Dear colleague,

The wide-column formula for the normal permittivity of your textured HfO$_2$ film leaves out the fringing fields at the column walls. I show here where that assumption enters and derive the first correction. With all $c$ axes in the film plane the correction is zero at every column width. If the axes leave the plane by a small angle and the columns are wide compared with the decay length of the fringing fields, the correction lowers the permittivity in proportion to the square of that angle and to the ratio of film thickness to column width.

Take a linear dielectric without free charge, filling $0<z<t$ between two ideal metal electrodes. It consists of single-crystal columns that run from one electrode to the other and meet at vertical walls of zero thickness. The pattern of columns repeats laterally with a period as large as you like, so there is no outer edge. A tetragonal column has the relative permittivity $\varepsilon_c$ along its $c$ axis and $\varepsilon_a$ across it, both positive. With $\Delta=\varepsilon_c-\varepsilon_a$, its tensor is
\begin{equation}
\varepsilon_{jk}=\varepsilon_a\delta_{jk}+\Delta\,n_jn_k,\qquad
\mathbf n=(\sin\theta\cos\phi,\ \sin\theta\sin\phi,\ \cos\theta),
\end{equation}
where $\theta$ is the tilt of the $c$ axis from the film normal and $\phi$ its azimuth. In a fibre texture $\phi$ is uniformly distributed. Acting on the unit normal, the tensor gives $\varepsilon\hat{\mathbf z}=\varepsilon_{zz}\hat{\mathbf z}+\mathbf g$, with
\begin{equation}
\varepsilon_{zz}=\varepsilon_a+\Delta\cos^2\theta,\qquad
\mathbf g=\Delta\sin\theta\cos\theta\,(\cos\phi,\ \sin\phi,\ 0).
\label{eq:g}
\end{equation}
I define $\varepsilon_{\rm eff}$ by writing the capacitance per area as $\varepsilon_0\varepsilon_{\rm eff}/t$. Angle brackets denote volume averages, which for quantities independent of $z$ are averages weighted by area.

Suppose that the field is $E_0\hat{\mathbf z}$ throughout, with $E_0t$ the voltage across the film. This field has no curl and keeps both electrodes equipotential. Its displacement, $\mathbf D=\varepsilon_0E_0(\varepsilon_{zz}\hat{\mathbf z}+\mathbf g)$, has no divergence inside a column. Averaging $D_z$ gives the wide-column result
\begin{equation}
\varepsilon_{\rm wide}=\varepsilon_a+\Delta\langle\cos^2\theta\rangle .
\label{eq:wide}
\end{equation}
For random orientation $\langle\cos^2\theta\rangle=1/3$, and $\varepsilon_{\rm wide}=(2\varepsilon_a+\varepsilon_c)/3$.

One condition has been skipped: the component of $\mathbf D$ normal to each wall must be continuous. The uniform field violates it wherever the wall-normal component of $\mathbf g$ jumps. Ignoring this mismatch is the wide-column assumption. A jump of $\varepsilon_{zz}$ causes no mismatch, because it changes a component of $\mathbf D$ that lies in the wall.

To drop the assumption, write the field as $E_0(\hat{\mathbf z}-\nabla u)$, where $u$ vanishes on both electrodes. Since $\varepsilon_{zz}$ does not depend on $z$, Gauss's law becomes
\begin{equation}
\nabla\cdot(\varepsilon\nabla u)=\nabla\cdot\mathbf g .
\label{eq:gauss}
\end{equation}
The same flux crosses every plane of constant $z$, so the electrode charge per area has the magnitude of $\langle D_z\rangle$, and
\begin{equation}
\varepsilon_{\rm eff}=\frac{\langle D_z\rangle}{\varepsilon_0E_0}
=\langle\varepsilon_{zz}\rangle-\langle\varepsilon_{zz}\,\partial_zu\rangle-\langle\mathbf g\cdot\nabla u\rangle .
\end{equation}
The middle term vanishes on integration over $z$. Multiplying Eq.~(\ref{eq:gauss}) by $u$ and integrating by parts turns the last term into a quadratic form:
\begin{equation}
\varepsilon_{\rm eff}=\varepsilon_{\rm wide}-K,\qquad
K=\langle\mathbf g\cdot\nabla u\rangle=\langle\nabla u\cdot\varepsilon\nabla u\rangle .
\label{eq:K}
\end{equation}
Let $\varepsilon_{\min}$ be the smaller of $\varepsilon_a$ and $\varepsilon_c$. The second form gives $K\ge\varepsilon_{\min}\langle|\nabla u|^2\rangle$. The first, with the Cauchy--Schwarz inequality, gives $K^2\le\langle|\mathbf g|^2\rangle\langle|\nabla u|^2\rangle$. Together they imply
\begin{equation}
0\le K\le\frac{\Delta^2}{\varepsilon_{\min}}\,\langle\sin^2\theta\cos^2\theta\rangle .
\label{eq:bound}
\end{equation}
Fringing therefore cannot raise the permittivity, and this bound holds for columns of any width and cross-section.

For the first correction I add two premises. The walls are straight segments whose lengths and separations are large compared with the decay length found below, so that each can be treated as infinite and isolated. Also, I keep the lowest order in $\mathbf g$ at fixed diagonal elements of the tensor. Then $u$ is of first order in $\mathbf g$, and the terms containing $\varepsilon_{xz}$ on the left of Eq.~(\ref{eq:gauss}) drop out as second order.

Put a wall at $x=0$, with column 1 at $x<0$ and column 2 at $x>0$, and measure $\phi$ from the $x$ axis, so that $\varepsilon_{xx}=\varepsilon_a+\Delta\sin^2\theta\cos^2\phi$. Nothing depends on $y$, the function $u$ is continuous, and Eq.~(\ref{eq:gauss}) reduces to
\begin{equation}
\varepsilon_{xx}\,\partial_x^2u+\varepsilon_{zz}\,\partial_z^2u=0\quad(x\ne0),\qquad
\Bigl[\varepsilon_{xx}\,\partial_xu\Bigr]_{0^-}^{0^+}=\gamma,
\end{equation}
where $\gamma=g_{x,2}-g_{x,1}$. The solution that vanishes on the electrodes and decays into column $i$ is
\begin{equation}
u=\sum_m A_m\sin\frac{m\pi z}{t}\,e^{-m|x|/\ell_i},\qquad
\ell_i=\frac{t}{\pi}\sqrt{\frac{\varepsilon_{xx,i}}{\varepsilon_{zz,i}}} .
\end{equation}
On $0<z<t$ the constant $\gamma$ has the sine coefficients $4\gamma/(m\pi)$ for odd $m$ and zero for even $m$. With $s_i=\sqrt{\varepsilon_{xx,i}\,\varepsilon_{zz,i}}$, the jump condition for odd $m$ reads $-(m\pi/t)(s_1+s_2)A_m=4\gamma/(m\pi)$, so
\begin{equation}
A_m=-\frac{4\gamma t}{m^2\pi^2(s_1+s_2)} .
\end{equation}
Because $g_x$ is constant on either side, a unit length of wall contributes to the volume integral of $\mathbf g\cdot\nabla u$ the amount
\begin{equation}
-\gamma\int_0^t u(0,z)\,dz
=\frac{8\gamma^2t^2}{\pi^3(s_1+s_2)}\sum_{m\ {\rm odd}}\frac1{m^3}
=\frac{7\zeta(3)}{\pi^3}\,\frac{\gamma^2t^2}{s_1+s_2},
\end{equation}
where $\zeta$ is the Riemann zeta function. If the film has a wall length $\lambda$ per unit area, dividing by the volume gives the first correction,
\begin{equation}
K=\frac{7\zeta(3)}{\pi^3}\,\lambda t\;\overline{\left(\frac{\gamma^2}{s_1+s_2}\right)} .
\label{eq:wall}
\end{equation}
The bar is an average weighted by wall length, and the numerical factor is $0.271$. Square columns of width $w$ have $\lambda=2/w$, so $K$ is of first order in $t/w$.

Now take your film, with all $c$ axes in the plane. At $\theta=\pi/2$, Eq.~(\ref{eq:g}) gives $\mathbf g=0$ in every column, and the bound (\ref{eq:bound}) forces $K=0$. Hence
\begin{equation}
\varepsilon_{\rm eff}=\varepsilon_a
\end{equation}
for any column width, any distribution of azimuths and any size of $\Delta$. The two added premises are not needed for this. The film normal is a principal axis of every column, so the uniform field drives no flux through the walls and is itself the solution. Your capacitance then measures $\varepsilon_a$ and carries no information on $\varepsilon_c$.

To see how much a departure from this texture matters, let every $c$ axis leave the plane by a small angle $\beta$, so that $\theta=\pi/2-\beta$. Take square columns with independent, uniformly distributed azimuths. To lowest order in $\beta$ we have $\gamma=\Delta\beta(\cos\phi_2-\cos\phi_1)$ and $s_i=\varepsilon_ar_i$, where $r_i=\sqrt{1+\eta\cos^2\phi_i}$ and $\eta=\Delta/\varepsilon_a$. Equations (\ref{eq:wide}), (\ref{eq:K}) and (\ref{eq:wall}) give, to second order in $\beta$ and first order in $t/w$,
\begin{equation}
\varepsilon_{\rm eff}=\varepsilon_a+\Delta\beta^2-K,\qquad
K=\frac{14\zeta(3)}{\pi^3}\,\frac{t}{w}\,\frac{\Delta^2}{\varepsilon_a}\,J\beta^2,
\label{eq:final}
\end{equation}
with the azimuthal average
\begin{equation}
J=\frac1{\pi^2}\int_0^\pi\!\!\int_0^\pi\frac{(\cos\phi_2-\cos\phi_1)^2}{r_1+r_2}\,d\phi_1\,d\phi_2 ,
\end{equation}
which equals $1/2$ at $\eta=0$.

For numbers, take a thickness of $5$~nm and assume $\varepsilon_a=40$, $\varepsilon_c=20$, $w=25$~nm and $\beta=0.1$~rad. These are parameters of a model, and the results belong to that model and are not measured properties of HfO$_2$. Since $\eta<0$, the decay lengths $\ell_i=r_it/\pi$ are at most $1.59$~nm, less than a tenth of the column width. The integral is $J=0.611$. The tilt term $\Delta\beta^2$, which the wide-column formula already contains, is $-0.200$. The fringing correction is $K=0.0066$, or $0.017$\% of $\varepsilon_a$. For narrower columns at the same tilt, Eq.~(\ref{eq:bound}) still limits $K$ to $0.20$, or $0.49$\% of $\varepsilon_a$.

Both terms in Eq.~(\ref{eq:final}) that move $\varepsilon_{\rm eff}$ away from $\varepsilon_a$ are quadratic in $\beta$, so their ratio does not depend on it:
\begin{equation}
\frac{K}{|\Delta|\beta^2}=\frac{14\zeta(3)}{\pi^3}\,|\eta|\,J\,\frac{t}{w} .
\end{equation}
In the model this ratio is $3.3$\%, so overlooking a small tilt costs you more than twenty times as much as overlooking the fringing it produces. To the order of Eq.~(\ref{eq:final}), $\varepsilon_{\rm eff}$ at fixed texture falls linearly with $t/w$ from the intercept $\varepsilon_a+\Delta\beta^2$, and the slope vanishes when the $c$ axes lie in the plane.

The lines in the figure lie well apart but slope only slightly: the tilt sets the level of the permittivity, and fringing lowers it only a little below the wide-column value. They show $\varepsilon_{\rm eff}$ from Eq.~(\ref{eq:final}) against $t/w$ for $\beta=0$, $0.05$ and $0.1$~rad, with $\varepsilon_a=40$ and $\varepsilon_c=20$ held fixed, so that $J=0.611$. At the model film's $t/w=0.2$, the gap between the lowest line and its wide-column value is $K=0.0066$.

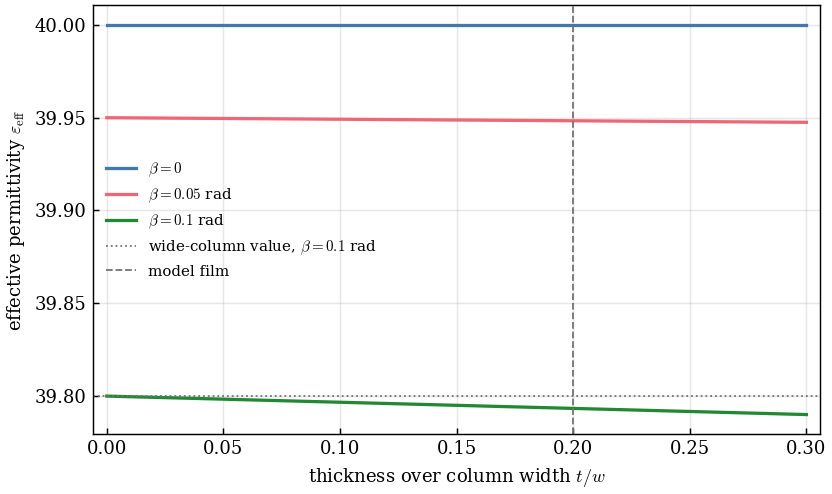

